# Reciprocity and energy bounds for the engineering constants of an orthorhombic crystal

## Conventions and statement

The axes 1, 2, 3 lie along the crystal axes. Stress and strain are small, measured from a stress-free reference state at constant temperature, and tension is positive. In Voigt order (11, 22, 33, 23, 13, 12), with engineering shear strains, the linear law is $\varepsilon_i=\sum_j S_{ij}\sigma_j$, and $C=S^{-1}$ is the stiffness.

Under a uniaxial stress $\sigma_i$ along axis $i$, Young's modulus and Poisson's ratio are

$$E_i=\frac{\sigma_i}{\varepsilon_i},\qquad \nu_{ij}=-\frac{\varepsilon_j}{\varepsilon_i}\quad(i\neq j).$$

The first index of $\nu_{ij}$ names the loaded axis, the second the axis of the lateral strain. The shear moduli are $G_{23}$, $G_{13}$, $G_{12}$.

**Reciprocity.** If the response is reversible, then

$$\frac{\nu_{ij}}{E_i}=\frac{\nu_{ji}}{E_j}.$$

**Energy bounds.** If every nonzero stress stores positive elastic energy, then all $E_i$ and all shear moduli are positive, and

$$|\nu_{ij}|<\sqrt{\frac{E_i}{E_j}},\qquad \Delta>0,$$

$$\Delta=1-\nu_{12}\nu_{21}-\nu_{23}\nu_{32}-\nu_{13}\nu_{31}-2\nu_{21}\nu_{32}\nu_{13}.$$

Conversely, positive moduli, the bound on $\nu_{12}$ and $\Delta>0$ guarantee positive energy.

**Clamped stiffness.** The same $\Delta$ fixes

$$C_{11}=\frac{E_1(1-\nu_{23}\nu_{32})}{\Delta}.$$

The problems below prove these statements in turn and then apply them to a model silicide contact metal.

## Problem 1. The compliance matrix

Show that orthorhombic symmetry separates normal from shear components, and write the compliance in engineering constants.

### Solution

The result is $S_{44}=1/G_{23}$, $S_{55}=1/G_{13}$, $S_{66}=1/G_{12}$, no other entries in rows or columns 4 to 6, and the normal block

$$S=\begin{pmatrix}
1/E_1&-\nu_{21}/E_2&-\nu_{31}/E_3\\
-\nu_{12}/E_1&1/E_2&-\nu_{32}/E_3\\
-\nu_{13}/E_1&-\nu_{23}/E_2&1/E_3
\end{pmatrix}.$$

*Proof.* Inversion leaves every stress and strain component unchanged. A mirror plane normal to an axis therefore acts on them like a twofold rotation about that axis. Hence each orthorhombic class (222, mm2, mmm) imposes the conditions of twofold rotations about all three axes: two such rotations generate the third.

A twofold rotation multiplies component $i$ of both stress and strain by a sign $d_i$:

| Rotation axis | 11, 22, 33 | 23 | 13 | 12 |
|---|---|---|---|---|
| 1 | + | + | − | − |
| 2 | + | − | + | − |
| 3 | + | − | − | + |

The rotated crystal has the same compliance, so $S_{ij}=d_id_jS_{ij}$. An entry vanishes if any rotation gives its two components different signs. Each shear component differs in this way from the normal components and from the other two shear components. The normal block and the three diagonal shear entries remain.

A stress $\sigma_j$ acting alone gives $\varepsilon_j=\sigma_j/E_j$ and $\varepsilon_i=-\nu_{ji}\sigma_j/E_j$. These are the entries of column $j$. $\square$

## Problem 2. Reciprocity from a loading cycle

Load the crystal to $\sigma_1=a$, then to $\sigma_2=b$ at fixed $\sigma_1$. Remove $\sigma_1$ first and $\sigma_2$ last. Find the work per volume and deduce the reciprocity relation.

### Solution

The work done on the crystal in the cycle is

$$W=(S_{12}-S_{21})\,ab,$$

and reversibility at constant temperature makes it zero.

*Proof.* The work per volume is $\oint(\sigma_1\,d\varepsilon_1+\sigma_2\,d\varepsilon_2)$. The four steps contribute

1. $\tfrac12S_{11}a^2$,
2. $S_{12}ab+\tfrac12S_{22}b^2$,
3. $-\tfrac12S_{11}a^2-S_{21}ab$,
4. $-\tfrac12S_{22}b^2$.

Their sum is $W$. By the second law, an isothermal cycle cannot deliver net work, so $W\ge0$. The reversed cycle requires the work $-W$, so $-W\ge0$ as well. Hence $W=0$ for any $a$ and $b$, and $S_{12}=S_{21}$.

With the entries from Problem 1 this reads $\nu_{21}/E_2=\nu_{12}/E_1$. The same cycle on the other pairs of axes gives the other two relations. $\square$

The six Poisson's ratios thus contain three independent ones. With three Young's moduli and three shear moduli, the crystal has nine independent elastic constants.

## Problem 3. The energy bounds

Find the conditions on the engineering constants under which the stored energy density $w=\tfrac12\sum_{ij}\sigma_iS_{ij}\sigma_j$ is positive for every nonzero stress.

### Solution

The conditions are $E_i>0$, positive shear moduli, $|\nu_{12}|<\sqrt{E_1/E_2}$ and $\Delta>0$. They imply the bounds on the remaining Poisson's ratios.

*Proof.* A single normal stress stores $\sigma_i^2/(2E_i)$, and a single shear stress $\tau$ stores $\tau^2/(2G)$. All moduli must therefore be positive. Square roots of the $E_i$ are then real, and one may define

$$s_i=\frac{\sigma_i}{\sqrt{E_i}},\qquad r_{ij}=\nu_{ij}\sqrt{\frac{E_j}{E_i}}.$$

Reciprocity, multiplied by $\sqrt{E_iE_j}$, gives $r_{ij}=r_{ji}$. It follows that $\nu_{ij}\nu_{ji}=r_{ij}^2$. In the product $\nu_{21}\nu_{32}\nu_{13}$ the square roots cancel, which leaves $r_{12}r_{23}r_{13}$. Hence

$$\Delta=1-r_{12}^2-r_{23}^2-r_{13}^2-2r_{12}r_{23}r_{13}.$$

For normal stresses the energy is

$$2w=s_1^2+s_2^2+s_3^2-2r_{12}s_1s_2-2r_{13}s_1s_3-2r_{23}s_2s_3.$$

*Necessity of the pair bounds.* Set one stress to zero, say $s_3=0$, and choose $s_1=r_{12}s_2$. Then $2w=(1-r_{12}^2)s_2^2$, so $|r_{12}|<1$. This is $|\nu_{12}|<\sqrt{E_1/E_2}$. The other pairs follow in the same way.

*The determinant.* With $|r_{12}|<1$, completing squares in $s_1$ and then in $s_2$ gives

$$2w=(s_1-r_{12}s_2-r_{13}s_3)^2+(1-r_{12}^2)\left(s_2-\frac{r_{23}+r_{12}r_{13}}{1-r_{12}^2}s_3\right)^2+\frac{\Delta}{1-r_{12}^2}s_3^2.$$

For $s_3\neq0$ one can choose $s_2$ and then $s_1$ so that both squares vanish. Positive energy therefore requires $\Delta>0$.

*Sufficiency.* If $|r_{12}|<1$ and $\Delta>0$, all three coefficients are positive. The sum vanishes only if $s_3=0$, then $s_2=0$, then $s_1=0$. Shear stresses add separate positive terms. The energy is thus positive for every nonzero stress, and the necessity argument supplies the remaining pair bounds. $\square$

The quantity $\Delta$ is a scaled determinant: the normal block of $S$ has $\det S=\Delta/(E_1E_2E_3)$.

## Problem 4. The window left for the third ratio

Suppose that the Young's moduli, $\nu_{12}$ and $\nu_{13}$ are known and satisfy their pair bounds. Which values of $\nu_{23}$ are allowed? Do the three pair bounds suffice?

### Solution

The allowed values are $\nu_{23}=r_{23}\sqrt{E_2/E_3}$ with

$$-r_{12}r_{13}-q<r_{23}<-r_{12}r_{13}+q,\qquad q=\sqrt{(1-r_{12}^2)(1-r_{13}^2)}.$$

The pair bounds alone do not suffice.

*Proof.* Rearranging the determinant gives

$$\Delta=(1-r_{12}^2)(1-r_{13}^2)-(r_{23}+r_{12}r_{13})^2.$$

Thus $\Delta>0$ is equivalent to $|r_{23}+r_{12}r_{13}|<q$, which is the stated window.

To compare it with the pair bound, write $r_{12}=\cos\alpha$ and $r_{13}=\cos\beta$ with both angles between 0 and $\pi$. The ends of the window are $-\cos(\alpha-\beta)$ and $-\cos(\alpha+\beta)$, so it lies within $-1\le r_{23}\le1$. Its upper end reaches 1 only for $\alpha+\beta=\pi$, that is, for $r_{13}=-r_{12}$. If $\nu_{12}$ and $\nu_{13}$ are both positive, the determinant therefore sets a stricter upper limit on $\nu_{23}$ than the pair bound. $\square$

*Check.* Let all Young's moduli be equal and all Poisson's ratios equal to $\nu$. Then

$$\Delta=1-3\nu^2-2\nu^3=(1+\nu)^2(1-2\nu).$$

Together with $|\nu|<1$ this gives $-1<\nu<1/2$. The value $\nu=3/4$ satisfies every pair bound and yet makes $\Delta$ negative.

## Problem 5. Stiffness under lateral clamping

Impose a strain $\varepsilon_1$ while all other strain components are held at zero. Find the normal stresses, and compare $C_{11}$ with $E_1$.

### Solution

The stresses are $\sigma_i=C_{i1}\varepsilon_1$ with

$$C_{11}=\frac{E_1(1-\nu_{23}\nu_{32})}{\Delta},\quad
C_{21}=\frac{E_2(\nu_{12}+\nu_{13}\nu_{32})}{\Delta},\quad
C_{31}=\frac{E_3(\nu_{13}+\nu_{12}\nu_{23})}{\Delta}.$$

For positive stored energy, $C_{11}\ge E_1$, with equality only if $\nu_{12}=\nu_{13}=0$.

*Proof.* By Problem 1 the shear stresses vanish. In the scaled variables of Problem 3, the conditions $\varepsilon_2=\varepsilon_3=0$ are

$$s_2-r_{23}s_3=r_{12}s_1,\qquad s_3-r_{23}s_2=r_{13}s_1.$$

Since $|r_{23}|<1$, they have the solution

$$s_2=\frac{r_{12}+r_{13}r_{23}}{1-r_{23}^2}s_1,\qquad s_3=\frac{r_{13}+r_{12}r_{23}}{1-r_{23}^2}s_1.$$

The remaining strain is

$$\sqrt{E_1}\,\varepsilon_1=s_1-r_{12}s_2-r_{13}s_3=\frac{\Delta}{1-r_{23}^2}s_1.$$

Because $\sigma_1=\sqrt{E_1}\,s_1$, division gives $C_{11}=E_1(1-r_{23}^2)/\Delta$, and $r_{23}^2=\nu_{23}\nu_{32}$. Substituting $s_1$ into $s_2$ and $s_3$ and restoring the engineering constants gives $C_{21}$ and $C_{31}$.

For the comparison, use

$$(1-r_{23}^2)-\Delta=(r_{12}+r_{13}r_{23})^2+r_{13}^2(1-r_{23}^2).$$

The right side is nonnegative, and it vanishes only if $r_{13}=0$ and $r_{12}=0$. Since $\Delta>0$, the claim follows. $\square$

## Problem 6. A model orthorhombic silicide contact

A single-crystal contact line is modelled as an orthorhombic metal silicide. Its assumed Young's moduli are $E_1=$ 150 GPa, $E_2=$ 200 GPa and $E_3=$ 250 GPa. Its assumed Poisson's ratios are $\nu_{12}=$ 0.25, $\nu_{13}=$ 0.35 and $\nu_{23}=$ 0.30, and its shear moduli are assumed positive.

(a) Find the reverse ratios and test the stability of the model.

(b) Find the allowed window of $\nu_{23}$ with the other five constants fixed.

(c) The line is strained by $\varepsilon_1=$ 0.001 with all other strains held at zero. Find the normal stresses.

(d) A second parameter set differs only in having the assumed value $\nu_{23}=$ 0.70. Is it admissible?

### Solution

The first set is stable and the second is not, although both satisfy all pair bounds.

**(a)** Reciprocity gives $\nu_{ji}=\nu_{ij}E_j/E_i$:

| Pair $ij$ | $\nu_{ij}$ | $\nu_{ji}$ | Bound $\sqrt{E_i/E_j}$ on $\lvert\nu_{ij}\rvert$ |
|---|---|---|---|
| 12 | 0.25 | 0.333 | 0.866 |
| 13 | 0.35 | 0.583 | 0.775 |
| 23 | 0.30 | 0.375 | 0.894 |

The three pair bounds hold. The determinant factor is $\Delta=$ 0.512, which is positive. By Problem 3, every nonzero stress stores positive energy in this model.

**(b)** The scaled ratios are $r_{12}=$ 0.289 and $r_{13}=$ 0.452. The window of Problem 4 runs from $\nu_{23}=$ −0.881 to $\nu_{23}=$ 0.647. Its upper end lies below the pair bound 0.894, as it must for positive $\nu_{12}$ and $\nu_{13}$.

**(c)** Problem 5 gives $C_{11}=$ 260 GPa, $C_{21}=$ 149 GPa and $C_{31}=$ 207 GPa. The stresses are

- $\sigma_1=$ 260 MPa,
- $\sigma_2=$ 149 MPa,
- $\sigma_3=$ 207 MPa.

With laterally free surfaces, the same strain would require $\sigma_1=E_1\varepsilon_1=$ 150 MPa. Clamping raises the axial stress by the factor $C_{11}/E_1=$ 1.73.

**(d)** The new $\nu_{23}$ is below its pair bound but above the upper end of the window in (b). Accordingly $\Delta=$ −0.104, which is negative, and the set is inadmissible.

$\nu_{23}$ at the two ends of the window of Problem 4 is plotted against $\nu_{13}$, with $E_1=$ 150 GPa, $E_2=$ 200 GPa, $E_3=$ 250 GPa and $\nu_{12}=$ 0.25 held fixed. Admissible sets lie between the two curves, which enclose only part of the range between the pair bounds on $\nu_{23}$. The first set lies inside, while the second lies above the upper limit although it is below the pair bound.

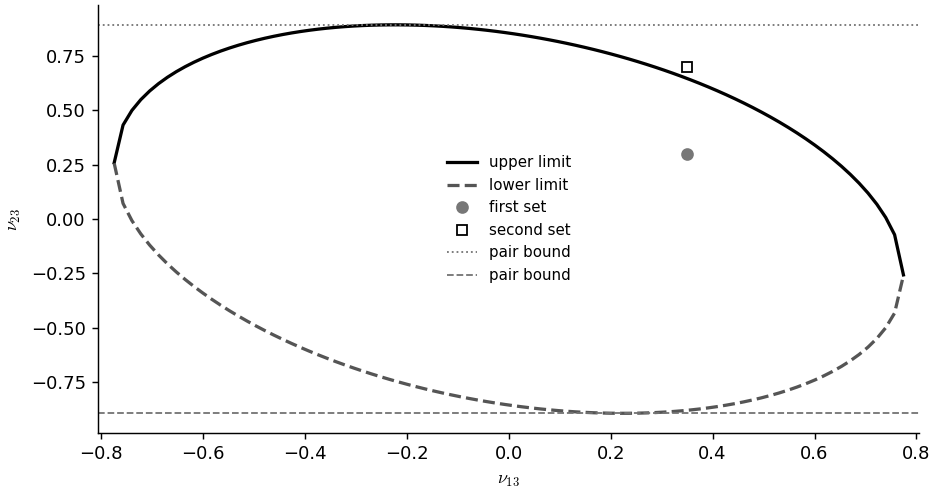

A particular stress exhibits the failure. Take $\sigma_1=$ 60 MPa, $\sigma_2=$ 100 MPa and $\sigma_3=$ 110 MPa, with no shear. The energy density

$$w=\frac{\sigma_1^2}{2E_1}+\frac{\sigma_2^2}{2E_2}+\frac{\sigma_3^2}{2E_3}-\frac{\nu_{12}}{E_1}\sigma_1\sigma_2-\frac{\nu_{13}}{E_1}\sigma_1\sigma_3-\frac{\nu_{23}}{E_2}\sigma_2\sigma_3$$

equals −2700 J/m³ for the second set. For the first set the same stress stores 1.93 × 10⁴ J/m³. The negative value contradicts the premise of positive stored energy, so the second set cannot describe a stable stress-free crystal.